# Linewidth drift from acid loss during post-exposure delay

## 1. Result and conventions

Acid lost between exposure and bake moves the edge of a positive-tone line into the exposed space. For uniform first-order loss and an exponential acid edge,

$$
\boxed{\,w(t)-w(0)=\frac{2kt}{s}\,}
$$

- $w$: width of the resist line left after development.
- $t$: delay between the end of exposure and the start of bake.
- $k$: rate constant of acid loss during the delay, in inverse time.
- $s$: log-slope of the acid profile at the edge, $s=d\ln H/dx>0$, in inverse length. The direction of $x$ is from line to space.
- $H$: acid concentration. $\ln$ is the natural logarithm.

The line is centred at $x=0$ and extends along $y$. The pattern is symmetric under $x\to-x$ and has pitch $p$. The right edge is treated first.

## 2. Premises

1. **Tone.** Exposure makes acid. Acid removes blocking groups during bake. The developer removes the film where the blocked fraction $m$ is below a fixed value $m_c$, with $0<m_c<1$.
2. **Delay.** Acid is lost by a first-order reaction with the same $k$ at every point. No base enters through the film surface, and the film holds no base quencher.
3. **Transport.** Acid does not diffuse, in the delay or in the bake.
4. **Process.** Bake and development are the same for every delay.
5. **Edge profile.** Let $x_0$ be the right edge at zero delay and $H_c$ the acid concentration there. At the end of exposure
$$
H_0(x)=H_c\,e^{s(x-x_0)},\qquad x_0\le x\le x_0+b .
$$
From $x_0+b$ to the centre of the space, $H_0$ is at least $H_0(x_0+b)$. Inside the line, $H_0<H_c$.

## 3. Acid left at the start of bake

Premises 2 and 3 give an ordinary differential equation at each $x$:

$$
\frac{\partial H}{\partial t}=-kH,\qquad H(x,0)=H_0(x).
$$

Divide by $H$ and integrate from 0 to $t$:

$$
\ln\frac{H(x,t)}{H_0(x)}=-kt
\quad\Longrightarrow\quad
H(x,t)=H_0(x)\,e^{-\kappa},\qquad \kappa=kt .
$$

The factor $e^{-\kappa}$ does not depend on $x$. Hence $\ln H$ drops by the same amount $\kappa$ everywhere, and its slope is unchanged.

If $k$ varies in time but not in space, the same integration gives $\kappa=\int_0^t k(t')\,dt'$. The edge displacement $\kappa/s$ of section 5 and the widening $2\kappa/s$ of section 6 hold for this case too.

## 4. Why the edge sits at a fixed acid concentration

The threshold in premise 1 concerns the blocked fraction. It has to be turned into a threshold for the acid present at the start of bake.

Let $\tau$ be the time since the start of bake and $t_b$ the bake time. Take deblocking of order $n>0$ in acid, with rate constant $k_a$, and first-order acid loss during bake with rate constant $k_b>0$:

$$
\frac{\partial m}{\partial\tau}=-k_a\left[H(x,t)\,e^{-k_b\tau}\right]^n m,\qquad m(x,0)=1 .
$$

Separate variables and integrate over the bake:

$$
-\ln m(x,t_b)=k_a\,H(x,t)^n\int_0^{t_b}e^{-nk_b\tau}\,d\tau
=k_a\,\Theta\,H(x,t)^n,
$$

$$
\Theta=\frac{1-e^{-nk_bt_b}}{nk_b}.
$$

The right side rises with $H$, so $m$ falls as $H$ rises. Setting $m=m_c$ gives one acid concentration:

$$
H_c=\left[\frac{\ln(1/m_c)}{k_a\Theta}\right]^{1/n}.
$$

- $H>H_c$ at the start of bake: $m<m_c$, and the film is removed.
- $H<H_c$ at the start of bake: $m>m_c$, and the film stays.

By premise 4 none of $m_c,k_a,k_b,t_b,n$ depends on the delay. Therefore $H_c$ does not depend on it either.

## 5. Displacement of one edge

Insert the exponential profile into the result of section 3:

$$
H(x,t)=H_c\,e^{s(x-x_0)-\kappa}.
$$

The new edge $x_t$ satisfies $H(x_t,t)=H_c$. The exponent must vanish:

$$
s(x_t-x_0)-\kappa=0
\quad\Longrightarrow\quad
x_t-x_0=\frac{\kappa}{s}.
$$

The solution lies in the exponential region if $\kappa/s<b$.

**No other edge appears.** Inside the line $H_0<H_c$, and the decay lowers $H$ further, so that film stays. Between $x_t$ and $x_0+b$ the exponent is positive, so that film is removed. From $x_0+b$ to the centre of the space,

$$
H(x,t)\ge H_c\,e^{sb-\kappa}>H_c ,
$$

so that film is removed as well.

**Direction.** The displacement is positive and points into the space. The strip $x_0<x<x_t$ had enough acid at zero delay. After the delay it has too little, and it stays on the wafer.

**The same result as a translation.** Write the exponent as $s\left[(x-\kappa/s)-x_0\right]$. Then

$$
H(x,t)=H_0\!\left(x-\frac{\kappa}{s}\right)
$$

wherever both $x$ and $x-\kappa/s$ lie in the exponential region. Decay in time acts there as a rigid shift in space. Since $m(x,t_b)$ is a function of $H(x,t)$ alone, the deblocking profile shifts by the same distance.

## 6. Both edges: the linewidth

By symmetry the left edge moves from $-x_0$ to $-x_t$. The width is the distance between the edges:

$$
w(t)=2x_t=2x_0+\frac{2\kappa}{s}=w(0)+\frac{2kt}{s}.
$$

Consequences:

- The space has width $p-w$. At fixed pitch it narrows by $2kt/s$.
- The drift rate is $dw/dt=2k/s$, constant in time for constant $k$.
- Two identical exposures with delays $t_1<t_2$ differ in width by $2k(t_2-t_1)/s$.
- A permitted widening $\Delta w_{\max}$ sets the longest delay, $t_{\max}=s\,\Delta w_{\max}/(2k)$.
- The quantities $n$, $k_a$, $k_b$ and $m_c$ enter $H_c$, and through it $x_0$. For given $s$ they do not enter the drift.

## 7. Profiles that are not exponential

Drop premise 5. Let $H_0$ rise smoothly from the edge $x_0$ towards the centre of the space, with $H_0<H_c$ inside the line. Define

$$
f(x)=\ln\frac{H_0(x)}{H_c},\qquad f(x_0)=0,\qquad f'(x_0)=s_0>0 .
$$

The condition $H_0(x_t)\,e^{-\kappa}=H_c$ becomes

$$
f(x_t)=\kappa .
$$

A solution before the centre of the space exists if $f$ exceeds $\kappa$ at that centre. Write $\delta=x_t-x_0$ and $s_t=f'(x_t)>0$.

Let $f$ be concave between $x_0$ and the centre of the space. A concave function lies on or below each of its tangents.

- Tangent at $x_0$, read at $x_t$: $\kappa=f(x_t)\le s_0\delta$.
- Tangent at $x_t$, read at $x_0$: $0=f(x_0)\le\kappa-s_t\delta$.

Together, with two edges,

$$
\frac{2\kappa}{s_0}\le w(t)-w(0)\le\frac{2\kappa}{s_t}.
$$

The boxed formula, with the log-slope taken at the zero-delay edge, is thus a lower bound for a concave $\ln H_0$. For an exponential profile $s_t=s_0$, and both bounds coincide.

## 8. The log-slope from an optical image

**Acid generation.** Let $u(x)=C\,D(x)$, where $D$ is the local exposure dose and $C$ the rate constant of generator conversion per unit dose. Each converted generator gives one acid. With initial generator concentration $G_0$,

$$
H_0=G_0\left(1-e^{-u}\right).
$$

For a fixed exposure, $u$ is proportional to the image intensity $J(x)$. The chain rule gives

$$
\frac{d\ln H_0}{dx}=\frac{e^{-u}}{1-e^{-u}}\frac{du}{dx}
=g(u)\,\frac{d\ln J}{dx},\qquad g(u)=\frac{u}{e^u-1}.
$$

**Image.** Take a thin mask with opaque lines and clear spaces of equal width, $p/2$ on the wafer scale. Illumination is coherent and at normal incidence. The image is scalar, in focus, and the same at all depths. Orders inside the numerical aperture $\mathrm{NA}$ pass with unit transmission.

The mask is clear for $p/4<|x|<p/2$. Its mean amplitude is $1/2$. The coefficient of $\cos(2\pi jx/p)$ for $j\ge1$ is

$$
\frac4p\int_{p/4}^{p/2}\cos\frac{2\pi jx}{p}\,dx=-\frac{2}{\pi j}\sin\frac{\pi j}{2}.
$$

It vanishes for even $j$. If $\lambda/p<\mathrm{NA}<3\lambda/p$, where $\lambda$ is the wavelength, the mean and the term $j=1$ remain:

$$
J(x)=\left(\frac12-\frac2\pi\cos\frac{2\pi x}{p}\right)^2 .
$$

Set the dose so that the zero-delay edge is at $x_0=p/4$. There $J=1/4$. Let $u_e$ be the value of $u$ there, so $H_c=G_0(1-e^{-u_e})$. For $|x|<p/4$ the amplitude lies between $1/2-2/\pi$ and $1/2$. Its modulus is below $1/2$, hence $H_0<H_c$ inside the line.

With $\varphi=2\pi(x-p/4)/p$, the intensity relative to the edge is

$$
\frac{J}{1/4}=\left(1+\frac4\pi\sin\varphi\right)^2,
\qquad
\frac{d\ln J}{dx}=\frac{16}{p}\,\frac{\cos\varphi}{1+(4/\pi)\sin\varphi}.
$$

At the edge $\varphi=0$, so

$$
s_0=\frac{16}{p}\,g(u_e)=\frac{16}{p}\,\frac{u_e}{e^{u_e}-1}.
$$

**Concavity.** The numerator of $g'(u)$ is $e^u-1-ue^u$. It is zero at $u=0$ and has derivative $-ue^u<0$, so $g$ falls with $u$. From the edge to the centre of the space, $0\le\varphi\le\pi/2$:

- $u$ rises, so $g(u)$ falls.
- $\cos\varphi$ falls and $1+(4/\pi)\sin\varphi$ rises, so $d\ln J/dx$ falls.

Both factors are non-negative. Their product $f'$ falls, $f$ is concave, and the bounds of section 7 apply.

## 9. Closed form for this image

Let $q$ be the intensity at the delayed edge divided by that at the original edge. The threshold condition is

$$
e^{-\kappa}\left(1-e^{-u_eq}\right)=1-e^{-u_e}
\quad\Longrightarrow\quad
q=-\frac1{u_e}\ln\!\left[1-e^{\kappa}\left(1-e^{-u_e}\right)\right].
$$

The delayed edge exists before the centre of the space if

$$
e^\kappa\left(1-e^{-u_e}\right)<1-e^{-u_e(1+4/\pi)^2}.
$$

From $q=\left[1+(4/\pi)\sin\varphi_t\right]^2$ with the positive root,

$$
\sin\varphi_t=\frac\pi4\left(\sqrt q-1\right).
$$

Each edge moves by $p\varphi_t/(2\pi)$, so

$$
w(t)-w(0)=\frac p\pi\arcsin\!\left[\frac\pi4\left(\sqrt q-1\right)\right].
$$

**Limit of small loss.** At $\kappa=0$, $q=1$ and $dq/d\kappa=(e^{u_e}-1)/u_e=1/g(u_e)$. The derivative of the widening is

$$
\frac p\pi\cdot\frac\pi4\cdot\frac12\cdot\frac1{g(u_e)}=\frac{p}{8\,g(u_e)}=\frac2{s_0},
$$

which is the slope of the boxed formula.

**Dose that restores the width.** Multiply the dose by $q$. At $x=p/4$ the acid after exposure is $G_0(1-e^{-u_eq})=e^\kappa H_c$. After the delay it is $H_c$, and the edge is back at $p/4$.

The upper bound of section 7 needs the slope at the delayed edge of the original exposure:

$$
s_t=\frac{16}{p}\,g(u_eq)\,\frac{\cos\varphi_t}{\sqrt q}.
$$

## 10. Illustration: 250 nm lines, exposed at 248 nm, delayed one hour in filtered air

The filtered air enters as premise 2: no base crosses the film surface. The system is a model resist.

| Quantity | Value | Status |
|---|---|---|
| wavelength $\lambda$ | 248 nm | given |
| pitch $p$ | 500 nm | given |
| numerical aperture | 0.6 | given |
| delay $t$ | 3600 s | given |
| loss constant $k$ | 2 × 10⁻⁵ s$^{-1}$ | assumed |
| generator exposure at the edge $u_e$ | 0.2 | assumed |

**Orders.** $\lambda/p$ is 0.496 and $3\lambda/p$ is 1.49. The aperture lies between them, so the image of section 8 applies.

**Acid loss.** $\kappa=kt$ is 0.0720. The fraction of acid left is 0.931.

**Log-slope.** $g(u_e)$ is 0.903, and $s_0=16g(u_e)/p$ is 0.0289 nm$^{-1}$.

**Drift.** Each edge moves by $\kappa/s_0$, which is 2.49 nm. The line widens by

$2kt/s_0$ = **4.98 nm**,

from 250 nm to 255.0 nm.

**Check against the full image.** The closed form of section 9 gives a widening of 5.11 nm. It lies between the lower bound of 4.98 nm and the upper bound $2\kappa/s_t$ of 5.23 nm. The exponential edge gives a widening 2.4 % below the closed form.

The widening from the full image stays close to the straight line of the exponential edge at short delays, then bends upward away from it, remaining below the upper bound. The three are plotted against the delay $t$, with the pitch fixed at 500 nm, $k$ at 2 × 10⁻⁵ s$^{-1}$ and $u_e$ at 0.2.

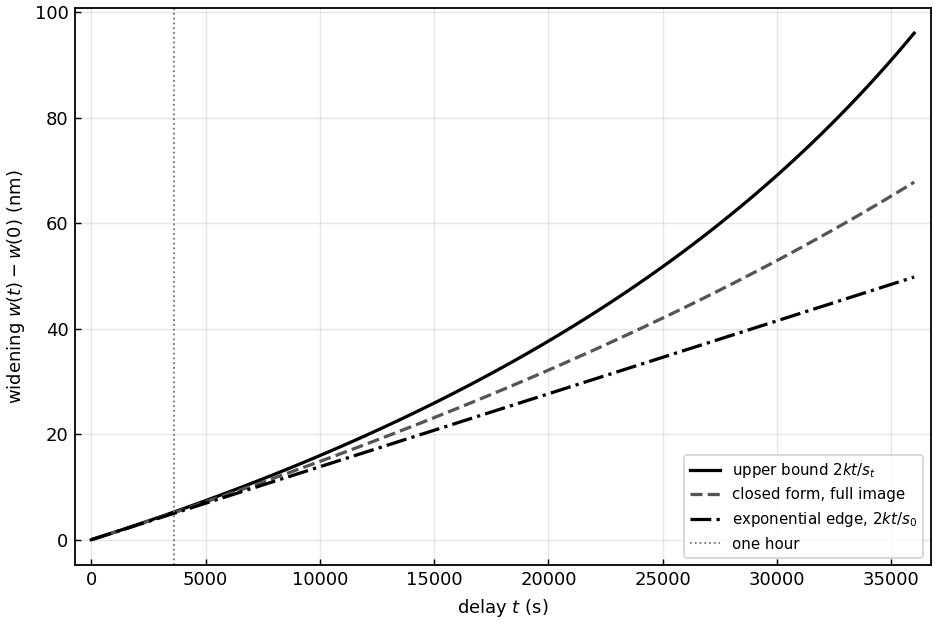

**Dose.** The factor $q$ is 1.083. In this model, a dose raised by 8.33 % returns the delayed line to 250 nm.